# Büttiker–Harris–Landauer interpolation for weakly damped escape

**Statement.** A classical particle of mass $M$ leaves a metastable well over a barrier of height $E_b$. The friction force is $-\gamma M\dot q$ and the temperature is $T$. Let $J_b=\oint p\,dq$ be the action of the closed orbit at the barrier energy, and let

$$\delta=\frac{\gamma J_b}{k_BT}$$

be the energy lost in one circuit in units of $k_BT$. If particles above the barrier leave at the rate $\alpha$ per circuit, the escape rate is

$$k=\kappa\,k_{\rm TST},\qquad \kappa(\delta,\alpha)=\delta\,\frac{\sqrt{1+4\alpha/\delta}-1}{\sqrt{1+4\alpha/\delta}+1}.$$

Its limits are $\delta(1-\sqrt{\delta/\alpha})$ for $\delta\ll\alpha$ and $\alpha$ for $\delta\gg\alpha$. The plateau at the transition-state rate requires $\alpha=1$. The first weak-damping correction of the circuit-by-circuit theory requires $\alpha=\pi/\zeta(1/2)^2=$ 1.47, where $\zeta$ is the Riemann zeta function.

**Premises.** $E_b\gg k_BT$; $\gamma$ is small compared with the oscillation frequency; the bottom of the well is harmonic with angular frequency $\omega_0$; $J(E)$ may be replaced by $J_b$ within a few $k_BT$ of the barrier; escaped particles do not return. Energies near the barrier are written $\varepsilon=(E-E_b)/k_BT$, with $E$ measured from the well bottom.

## Problem 1. The current along the energy axis

Let $\rho(E)$ be the probability density in energy, $\tau(E)$ the period and $f=\rho/\tau$ the number of circuits completed per unit time and energy. Show that the energy current is

$$j=-\gamma J\left(f+k_BT\,\frac{df}{dE}\right),$$

and find $f$ in equilibrium.

**Solution.** The thermal force that accompanies the friction is white noise of intensity $2\gamma Mk_BT$. By Itô's rule the energy has the drift $-\gamma M\dot q^2+\gamma k_BT$ and the variance growth rate $2\gamma k_BT\,M\dot q^2$. The average of $M\dot q^2$ over an orbit is $J/\tau$. The averaged drift and variance rate are therefore

$$a=-\frac{\gamma J}{\tau}+\gamma k_BT,\qquad b=\frac{2\gamma k_BT\,J}{\tau}.$$

The Fokker–Planck current is $j=a\rho-\tfrac12\,d(b\rho)/dE$. With $\rho=\tau f$,

$$j=-\gamma Jf+\gamma k_BT\,\tau f-\gamma k_BT\,\frac{d(Jf)}{dE}.$$

Since $dJ/dE=\tau$, the second term cancels against part of the third, and the stated current remains.

It vanishes for $f=e^{-E/k_BT}/Z$. Normalising $\rho=\tau f$ in the harmonic well, where $\tau=2\pi/\omega_0$, gives $Z=2\pi k_BT/\omega_0$. Transition-state theory counts every equilibrium arrival above the barrier as an escape:

$$k_{\rm TST}=\int_{E_b}^{\infty}f\,dE=\frac{\omega_0}{2\pi}\,e^{-E_b/k_BT}.$$

Near the barrier the equilibrium solution is thus $f=(k_{\rm TST}/k_BT)\,e^{-\varepsilon}$.

## Problem 2. The sink above the barrier

Above the barrier let particles be removed at the rate $\alpha f$ per unit energy. Show that the steady escape rate is $\kappa k_{\rm TST}$.

**Solution.** Write $f=(k_{\rm TST}/k_BT)\,\phi(\varepsilon)$. With $J=J_b$, the current in units of $k_{\rm TST}$ is $-\delta(\phi+\phi')$.

*Below the barrier* the current is constant and equals $\kappa$. The solution that joins the equilibrium population deep in the well is

$$\phi=e^{-\varepsilon}-\frac{\kappa}{\delta}\qquad(\varepsilon<0).$$

*Above the barrier* the divergence of the current balances the sink:

$$\delta(\phi''+\phi')=\alpha\phi\qquad(\varepsilon>0).$$

The decaying solution is $\phi=Be^{-s\varepsilon}$ with $\delta s(s-1)=\alpha$, so that

$$s=\tfrac12\left(1+\sqrt{1+4\alpha/\delta}\right).$$

*At the barrier* $\phi$ and the current are continuous:

$$1-\frac{\kappa}{\delta}=B,\qquad \kappa=\delta(s-1)B.$$

Hence $B=1/s$ and $\kappa=\delta(s-1)/s$, which is the stated formula. Integrating the sink gives the same rate,

$$\kappa=\alpha\int_0^\infty\phi\,d\varepsilon=\frac{\alpha}{s^2}=\frac{4\alpha}{\left(1+\sqrt{1+4\alpha/\delta}\right)^2}.$$

## Problem 3. The two limits

Find $\kappa$ for small and for large $\delta/\alpha$.

**Solution.** Put $z=\sqrt{\delta/\alpha}$. Then

$$\frac{\kappa}{\delta}=\frac{\sqrt{z^2+4}-z}{\sqrt{z^2+4}+z}=1-z+\frac{z^2}{2}+O(z^3),$$

so $\kappa\to\delta(1-\sqrt{\delta/\alpha})$ for weak damping. The leading term $\delta$ does not depend on $\alpha$; the first correction does.

For $\delta/\alpha\to\infty$ the root in $\kappa=4\alpha/(1+\sqrt{1+4\alpha/\delta})^2$ tends to 1, and $\kappa\to\alpha$. The same form shows that $\kappa$ rises monotonically with $\delta$. A plateau at $k_{\rm TST}$ therefore fixes $\alpha=1$.

## Problem 4. Escape decided circuit by circuit

Replace the continuous sink by a sharp rule: a particle that arrives at the barrier with $\varepsilon>0$ escapes, and one with $\varepsilon<0$ makes another circuit. Show that the rate is $A(\delta)\,k_{\rm TST}$ with

$$\ln A(\delta)=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{\ln\left[1-e^{-\delta(\lambda^2+1/4)}\right]}{\lambda^2+1/4}\,d\lambda .$$

**Solution.** With $J$ held at $J_b$, one circuit changes $\varepsilon$ by a Gaussian amount of mean $-\delta$ and variance $2\delta$. Let $g$ be its density. The arrivals $\phi(\varepsilon)$, in units of $k_{\rm TST}$, obey

$$\phi(\varepsilon)=\int_{-\infty}^{0}g(\varepsilon-\varepsilon')\,\phi(\varepsilon')\,d\varepsilon',\qquad \phi\,e^{\varepsilon}\to1\ \text{ for }\ \varepsilon\to-\infty,$$

and $A=\int_0^\infty\phi\,d\varepsilon$.

**Transform.** Let $F_+(\theta)$ and $F_-(\theta)$ be the integrals of $\phi e^{\theta\varepsilon}$ over $\varepsilon>0$ and $\varepsilon<0$. The Gaussian has the transform $m(\theta)=e^{\delta\theta(\theta-1)}$, so

$$F_+=-(1-m)\,F_- .$$

$F_+$ is analytic everywhere, because $\phi$ has a Gaussian tail at positive $\varepsilon$. $F_-$ converges for ${\rm Re}\,\theta>1$ and is continued by this equation. In ${\rm Re}\,\theta\ge\frac12$ its one pole lies at $\theta=1$, where $(\theta-1)F_-\to1$: the other zeros of $1-m$ in this half-plane have ${\rm Re}\,\theta>1$, where $F_-$ is analytic.

**Factorisation.** On the line $\theta=\frac12+i\lambda$ one has $1-m=1-e^{-\delta(\lambda^2+1/4)}>0$. Cauchy's formula splits $\ln(1-m)=\Lambda_L+\Lambda_R$, with $\Lambda_L$ analytic to the left of the line, $\Lambda_R$ analytic to its right, and both vanishing at infinity. Then

$$(\theta-1)F_+e^{-\Lambda_L}=-(\theta-1)F_-e^{\Lambda_R}.$$

The left side is analytic on the left, the right side on the right, and both are bounded. By Liouville's theorem they equal one constant. At $\theta=1$ this constant is $-e^{\Lambda_R(1)}$; at $\theta=0$ it is $-A\,e^{-\Lambda_L(0)}$. Hence

$$A=e^{\Lambda_L(0)+\Lambda_R(1)}.$$

Cauchy's formula gives

$$\Lambda_L(0)=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{\ln(1-m)}{\frac12+i\lambda}\,d\lambda,\qquad \Lambda_R(1)=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{\ln(1-m)}{\frac12-i\lambda}\,d\lambda,$$

and their sum is the stated integral. The substitution $\lambda=\frac12\tan\psi$ turns it into

$$\ln A=\frac2\pi\int_0^{\pi/2}\ln\left[1-\exp\left(-\frac{\delta}{4\cos^2\psi}\right)\right]d\psi .$$

The integrand is negative, so $A<1$ for every $\delta$.

## Problem 5. The value of $\alpha$ for weak damping

Find the first correction to $A\approx\delta$ and the $\alpha$ that reproduces it.

**Solution.** Put $x=\delta(\lambda^2+\frac14)$ and split $\ln(1-e^{-x})=\ln x+\Psi(x)$ with $\Psi(x)=\ln[(1-e^{-x})/x]$.

The first part contributes

$$\frac2\pi\int_0^{\pi/2}\left[\ln\delta-2\ln(2\cos\psi)\right]d\psi=\ln\delta,$$

because $\int_0^{\pi/2}\ln(2\cos\psi)\,d\psi=0$.

In the second part set $\lambda=u/\sqrt\delta$. To leading order in $\sqrt\delta$ it is

$$\frac{\sqrt\delta}{2\pi}\int_{-\infty}^{\infty}\frac{\Psi(u^2)}{u^2}\,du .$$

Integration by parts, with vanishing boundary terms, gives

$$\int_{-\infty}^{\infty}\frac{\Psi(u^2)}{u^2}\,du=2\int_{-\infty}^{\infty}\left[\frac1{e^{u^2}-1}-\frac1{u^2}\right]du=2\sqrt\pi\,\zeta(\tfrac12).$$

The last step uses $t=u^2$ and the representation $\Gamma(\sigma)\zeta(\sigma)=\int_0^\infty t^{\sigma-1}\left[(e^t-1)^{-1}-t^{-1}\right]dt$, valid for $0<\sigma<1$, at $\sigma=\frac12$. Therefore

$$A=\delta\left[1+\frac{\zeta(1/2)}{\sqrt\pi}\sqrt\delta+\dots\right],\qquad \frac{\zeta(1/2)}{\sqrt\pi}=\ −0.824.$$

Comparison with $\delta(1-\sqrt{\delta/\alpha})$ yields

$$\alpha_*=\frac{\pi}{\zeta(1/2)^2}=\ 1.47.$$

This choice gives up the plateau. Setting $\alpha/s^2=1$ shows that $\kappa(\delta,\alpha_*)$ passes 1 at $\delta=\sqrt{\alpha_*}/(\sqrt{\alpha_*}-1)=$ 5.68, whereas $A$ stays below 1. One constant $\alpha$ cannot satisfy both requirements.

How well does either choice of $\alpha$ follow the circuit-by-circuit rate as the damping grows? The figure shows $\kappa(\delta,1)$, $\kappa(\delta,\alpha_*)$ and $A(\delta)$ against the loss per circuit $\delta$. The curve for $\alpha_*$ nearly coincides with $A$ at weak damping but crosses the transition-state rate at $\delta=$ 5.68, whereas the curve for $\alpha=1$ runs below $A$ and approaches the same plateau more slowly.

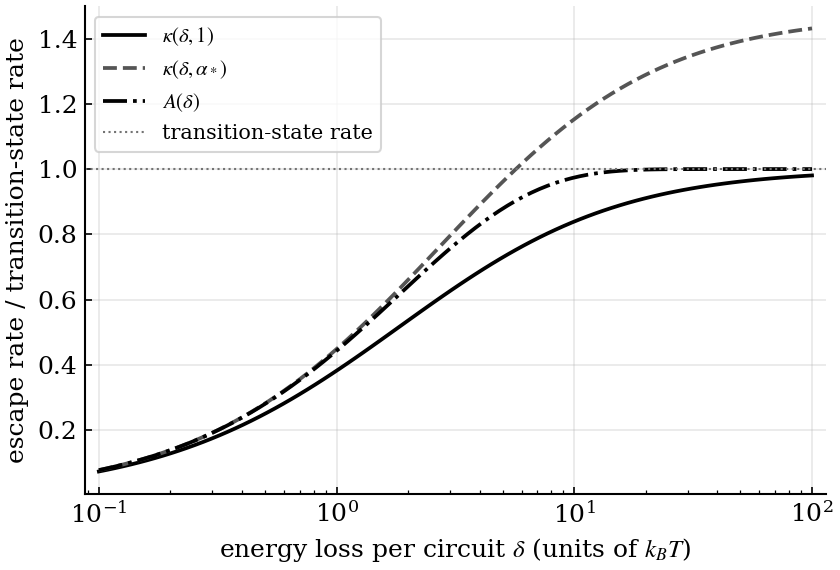

| $\delta$ | $\kappa(\delta,1)$ | $\kappa(\delta,\alpha_*)$ | $A(\delta)$ |
|---|---|---|---|
| 1/10 | 0.0730 | 0.0771 | 0.0771 |
| 1 | 0.382 | 0.448 | 0.443 |
| 10 | 0.839 | 1.15 | 0.974 |

## Problem 6. Flux escape in an rf SQUID

A superconducting loop of inductance $L$ is closed by one Josephson junction with critical current $I_c$, capacitance $C$ and shunt resistance $R$. Take a model device with the assumed values $L=$ 0.2 nH, $C=$ 5 pF, $R=$ 600 Ω and $\beta=2\pi LI_c/\Phi_0=$ 3, where $\Phi_0=h/2e$. The applied flux is $\Phi_x=$ 0.69 $\Phi_0$ and the temperature is 1.2 K. The loop starts in the shallower well, at the smaller flux. Find the rate at which its flux escapes, treating the flux as a classical coordinate.

**Solution.** The loop flux $\Phi$ obeys

$$C\ddot\Phi+\frac{\dot\Phi}{R}+\frac{dU}{d\Phi}=\text{thermal noise}.$$

The replacements are $q\to\Phi$, $M\to C$ and $\gamma\to1/RC$. With $\varphi=2\pi\Phi/\Phi_0$ and $\varphi_x=2\pi\Phi_x/\Phi_0$,

$$U=E_L\,u(\varphi),\qquad u=\tfrac12(\varphi-\varphi_x)^2-\beta\cos\varphi,\qquad E_L=\frac{(\Phi_0/2\pi)^2}{L}.$$

**Well and barrier.** The condition $u'=\varphi-\varphi_x+\beta\sin\varphi=0$ places the well at $\varphi_w=$ 1.39 and the barrier at $\varphi_b=$ 2.47. The barrier height is

$$\frac{E_b}{k_BT}=\frac{E_L\,[u(\varphi_b)-u(\varphi_w)]}{k_BT}=\ 9.48.$$

The well frequency follows from $u''$:

$$\omega_0=\sqrt{\frac{1+\beta\cos\varphi_w}{LC}},$$

which is 3.94 × 10¹⁰ s$^{-1}$. The ratio $\gamma/\omega_0=$ 0.00847 meets the premise of weak friction.

**Loss per circuit.** The orbit at the barrier energy turns at $\varphi_t=$ 0.855, where $u(\varphi_t)=u(\varphi_b)$. Its action is

$$J_b=2E_L\sqrt{LC}\int_{\varphi_t}^{\varphi_b}\sqrt{2[u(\varphi_b)-u(\varphi)]}\;d\varphi,$$

and $\delta=J_b/(RC\,k_BT)=$ 0.583.

**Rate.** Transition-state theory gives $k_{\rm TST}=(\omega_0/2\pi)\,e^{-E_b/k_BT}=$ 4.77 × 10⁵ s$^{-1}$. The three reduction factors are

- $\kappa(\delta,1)=$ 0.277,
- $\kappa(\delta,\alpha_*)=$ 0.314,
- $A(\delta)=$ 0.312.

The second and third agree within one per cent, and the first lies below them. With $\alpha_*$ the flux escapes at the rate

$$k=\kappa(\delta,\alpha_*)\,k_{\rm TST},$$

which is 1.50 × 10⁵ s$^{-1}$ for this model device.

**Return from the neighbouring well.** The same action integral, taken from $\varphi_b$ to the far turning point of the neighbouring well, gives a mean loss there of $\delta_2=$ 7.76 in units of $k_BT$ per circuit. With the Gaussian law of Problem 4, a circuit in that well that starts at the barrier energy ends above the barrier with probability $\frac12\,{\rm erfc}(\sqrt{\delta_2}/2)=$ 0.0245. This is below one twentieth, in line with the premise that escaped flux does not return.